# Interface equilibrium in the Mikic–Rohsenow–Griffith growth law

The Mikic–Rohsenow–Griffith (MRG) law takes the vapour in a growing bubble to be at the saturation pressure of the liquid surface around it. I replace this equilibrium condition by a kinetic law for evaporation, keep the other premises, and derive the change in the radius.

## Premises I keep

A spherical bubble of radius $R(t)$ grows from $R=0$ at $t=0$ in an unbounded liquid. The far pressure is $p_\infty$, and the liquid starts at the uniform temperature $T_\infty=T_{\rm sat}+\Delta T$, where $T_{\rm sat}$ is the saturation temperature at $p_\infty$. I leave out surface tension, viscosity and gravity.

The liquid has density $\rho_l$, specific heat $c_l$, conductivity $k_l$ and diffusivity $\alpha_l=k_l/(\rho_l c_l)$. These, the latent heat $h_{fg}$ and the vapour density $\rho_v\ll\rho_l$ are held at their saturation values. The evaporating mass flux is then $j=\rho_v\dot R$, and the liquid must supply the heat flux $h_{fg}j$.

I replace the saturation curve by its Clausius–Clapeyron tangent,

$$p_{\rm sat}(T)=p_\infty+p'\,(T-T_{\rm sat}),\qquad p'=\frac{\rho_v h_{fg}}{T_{\rm sat}}. \tag{1}$$

For a constant vapour pressure $p_v$, Rayleigh's equation gives

$$p_v-p_\infty=\tfrac32\rho_l\dot R^2 . \tag{2}$$

For a constant temperature $T_i$ of the liquid surface and a thin thermal layer, the Plesset–Zwick solution gives

$$\rho_v h_{fg}\dot R=\frac{\sqrt3\,k_l\,(T_\infty-T_i)}{\sqrt{\pi\alpha_l t}} . \tag{3}$$

The thin layer requires a large Jakob number, $\mathrm{Ja}=\rho_l c_l\Delta T/(\rho_v h_{fg})$. The MRG construction uses (2) and (3) at each instant with the current $p_v$ and $T_i$, and I adopt this as a premise too.

## Where equilibrium enters

I define

$$A^2=\frac23\frac{\rho_v h_{fg}\Delta T}{\rho_l T_{\rm sat}},\qquad B^2=\frac{12}{\pi}\mathrm{Ja}^2\alpha_l,\qquad R^+=\frac{RA}{B^2},\qquad t^+=\frac{tA^2}{B^2},$$

and write $s=\sqrt{t^+}$ and $v=dR^+/dt^+=\dot R/A$. By (1), the available pressure difference $p'\Delta T=\tfrac32\rho_lA^2$ splits into three parts:

$$p'\Delta T=p'(T_\infty-T_i)+\left[p_{\rm sat}(T_i)-p_v\right]+(p_v-p_\infty).$$

The first drives heat to the surface, the second drives molecules across it, and the third pushes the liquid outward. I divide by $p'\Delta T$ and use (3) for the first part and (2) for the third:

$$1=2sv+\frac{p_{\rm sat}(T_i)-p_v}{p'\Delta T}+v^2 . \tag{4}$$

The assumption enters here. Setting $p_v=p_{\rm sat}(T_i)$ removes the middle term, and the positive root is $v_0=\sqrt{t^++1}-\sqrt{t^+}$. Integration from zero radius gives the MRG law,

$$R_0^+=\tfrac23\left[(t^++1)^{3/2}-(t^+)^{3/2}-1\right]. \tag{5}$$

It joins inertial growth, $R=At$ for $t^+\ll1$, to thermal growth, $R=B\sqrt t$ for $t^+\gg1$.

## Restoring the middle term

I treat the vapour as an ideal gas of molecular mass $m$, so that $\rho_v=mp_\infty/(k_BT_{\rm sat})$. I take the gas next to the surface to be at $T_i$, and evaporation and condensation to share one assumed accommodation coefficient $\sigma$, with $0<\sigma\le1$. For $\dot R$ small against the thermal speed $\sqrt{2k_BT_{\rm sat}/m}$, the Hertz–Knudsen–Schrage law, with its prefactor evaluated at $T_{\rm sat}$, reads

$$j=K\left[p_{\rm sat}(T_i)-p_v\right],\qquad K=\frac{2\sigma}{2-\sigma}\sqrt{\frac{m}{2\pi k_BT_{\rm sat}}}. \tag{6}$$

Equilibrium is the limit $K\to\infty$. With $j=\rho_vAv$, the middle term of (4) becomes $2\kappa v$, where

$$\kappa=\frac{\rho_v}{3K\rho_lA}=\frac{2-\sigma}{2\sigma}\sqrt{\frac{\pi p_\infty T_{\rm sat}}{3\rho_lh_{fg}\Delta T}}. \tag{7}$$

The molecular mass cancels in the second form. The parameter $\kappa$ falls as $\Delta T^{-1/2}$, and its smallest value, at $\sigma=1$, is still positive.

The balance is now $1=2(s+\kappa)v+v^2$, so the interface shifts $s$ by a constant:

$$v=\sqrt{1+u^2}-u,\qquad u=s+\kappa . \tag{8}$$

The bubble starts at the speed $A(\sqrt{1+\kappa^2}-\kappa)$ instead of $A$. Since $dt^+=2(u-\kappa)\,du$, the radius follows in closed form:

$$R^+=G(s+\kappa)-G(\kappa), \tag{9}$$

$$G(u)=\tfrac23\left[(1+u^2)^{3/2}-u^3\right]-\kappa\left[u\sqrt{1+u^2}+\operatorname{arsinh}u-u^2\right].$$

## The first correction and its remainder

Differentiating (8) at fixed time gives

$$\frac{\partial v}{\partial\kappa}=-\frac{v}{\sqrt{1+u^2}},\qquad \frac{\partial^2v}{\partial\kappa^2}=\frac{1}{(1+u^2)^{3/2}} .$$

To first order, therefore, $v=v_0\left(1-\kappa/\sqrt{1+t^+}\right)$. Integrating over time, I obtain

$$R^+=R_0^+-\kappa F+E, \tag{10}$$

$$F=\int_0^{t^+}\frac{v_0(x)\,dx}{\sqrt{1+x}}=t^+-\sqrt{t^+(t^++1)}+\operatorname{arsinh}\sqrt{t^+},$$

where $E$ is the remainder. The second derivative of $v$ is positive and, for $\kappa\ge0$, largest at $\kappa=0$. Taylor's theorem thus puts the remainder of $v$ between zero and $\tfrac12\kappa^2(1+t^+)^{-3/2}$. Its time integral obeys

$$0\le E\le\kappa^2\left(1-\frac{1}{\sqrt{1+t^+}}\right)<\kappa^2 . \tag{11}$$

I measure the correction by the fractional deficit in radius, $D=1-R^+/R_0^+$, whose first-order value is $D_1=\kappa F/R_0^+$. Because $v$ decreases with $\kappa$, $D$ is positive, and because $E\ge0$, it cannot exceed $D_1$. The ratio $F/R_0^+$ is the average of the decreasing function $(1+x)^{-1/2}$ over the elapsed time, with weight $v_0$, so it falls steadily from 1. For $t^+>0$ this gives

$$0<D\le D_1<\kappa . \tag{12}$$

At late times $F\simeq\tfrac12(\ln4t^+-1)$ and $R_0^+\simeq\sqrt{t^+}$, so

$$D_1\simeq\kappa\,\frac{\ln 4t^+-1}{2\sqrt{t^+}} .$$

By (10) and (11), the lag $R_0^+-R^+$ grows logarithmically. Its ratio to the radius tends to zero, so the leading thermal law $R=B\sqrt t$ survives for any finite $\kappa$.

## Size for a model of methanol above a silicon heater

I set the pressure to 1 atm and let the silicon heater enter as the source of a uniform superheat of 10 K. The bubble remains the free sphere defined above, with no wall in its flow or temperature field.

For methanol I use a model liquid of molecular mass 32 amu with these assumed round parameters:

- $T_{\rm sat}$ = 340 K and $h_{fg}$ = 1100 kJ/kg;
- $\rho_l$ = 750 kg/m³, $c_l$ = 2800 J/(kg K) and $k_l$ = 0.2 W/(m K);
- $\sigma$ = 1 in one case and $\sigma$ = 0.1 in the other.

All the results below belong to this model.

The vapour density is 1.15 kg/m³, the Jakob number is 16.6, and $A$ = 5.74 m/s. The speed $A$, which bounds $\dot R$, is 1.4 % of the thermal speed. The length scale $B^2/A$ is 17.5 µm and the time scale $B^2/A^2$ is 3.06 µs.

Equation (7) gives $\kappa$ = 0.0331 for $\sigma$ = 1 and $\kappa$ = 0.628 for $\sigma$ = 0.1. The initial speeds are 5.56 m/s and 3.17 m/s. The part of the superheat spent at the interface, $2\kappa v\,\Delta T$, starts at 0.64 K and 6.9 K in the two cases and then falls with $v$.

The table lists the MRG radius $R_0$ from (5), the first-order deficit $D_1$ from (10) and the full deficit $D$ from (9).

| $t$ (µs) | $R_0$ (µm) | $D_1$ (%), $\sigma$ = 1 | $D$ (%), $\sigma$ = 1 | $D_1$ (%), $\sigma$ = 0.1 | $D$ (%), $\sigma$ = 0.1 |
|---|---|---|---|---|---|
| 1 | 4.00 | 3.09 | 3.03 | 58.7 | 40.4 |
| 10 | 22.4 | 2.30 | 2.26 | 43.8 | 31.5 |
| 100 | 89.5 | 1.26 | 1.25 | 24.0 | 18.9 |
| 1000 | 306 | 0.586 | 0.580 | 11.1 | 9.39 |

For $\sigma$ = 1, the bound (12) limits the deficit to 3.31 % at all times, and at 1000 µs the deficit is below 1 %. By (11), the first-order radius stays within 0.0192 µm of the closed form.

For $\sigma$ = 0.1, the first-order term overstates the deficit at 1 µs by a factor of 1.45, so I use (9). It puts the bubble 28.7 µm behind the MRG radius at 1000 µs.

The deficit in radius, in full ($D$) and to first order ($D_1$), is plotted against time for both accommodation coefficients at the superheat of 10 K, with the bounds $\kappa$ from (12) as horizontal lines. For $\sigma$ = 1 the two curves nearly coincide, while for $\sigma$ = 0.1 $D_1$ lies well above $D$ and approaches it only slowly. All four curves are nearly flat at early times and fall once $t$ passes the time scale $B^2/A^2$ = 3.06 µs.

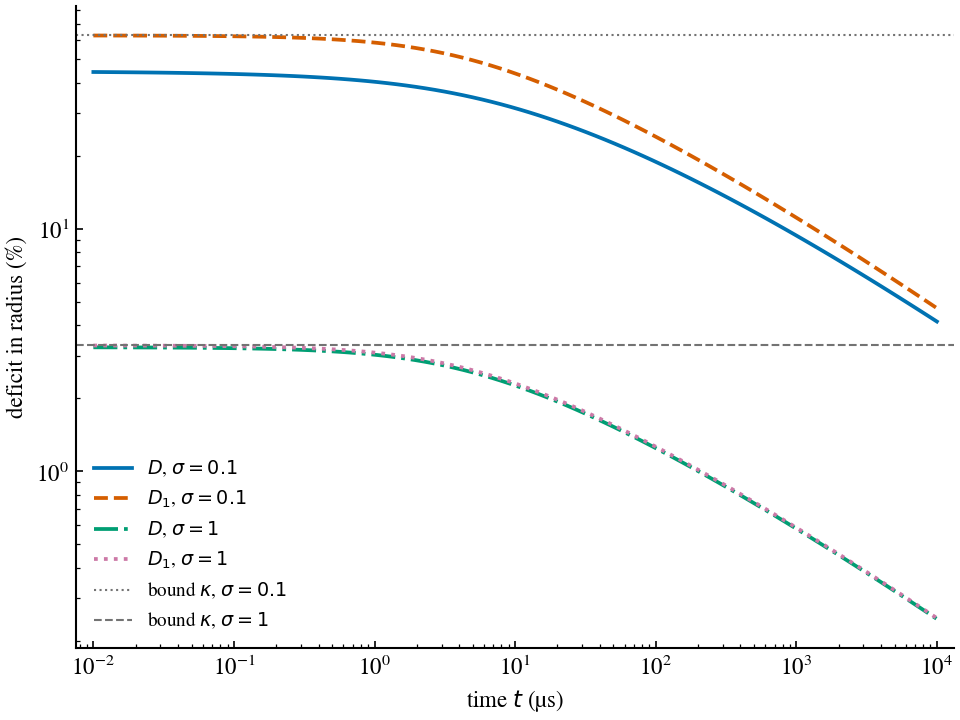

Finally, I ask that the MRG radius at 1000 µs need a correction of no more than 5 %. Solving (9) for this deficit gives $\kappa$ = 0.308. Since $D$ rises with $\kappa$ and $\kappa$ falls with $\sigma$, equation (7) shows that the model meets the requirement for $\sigma$ of at least 0.19.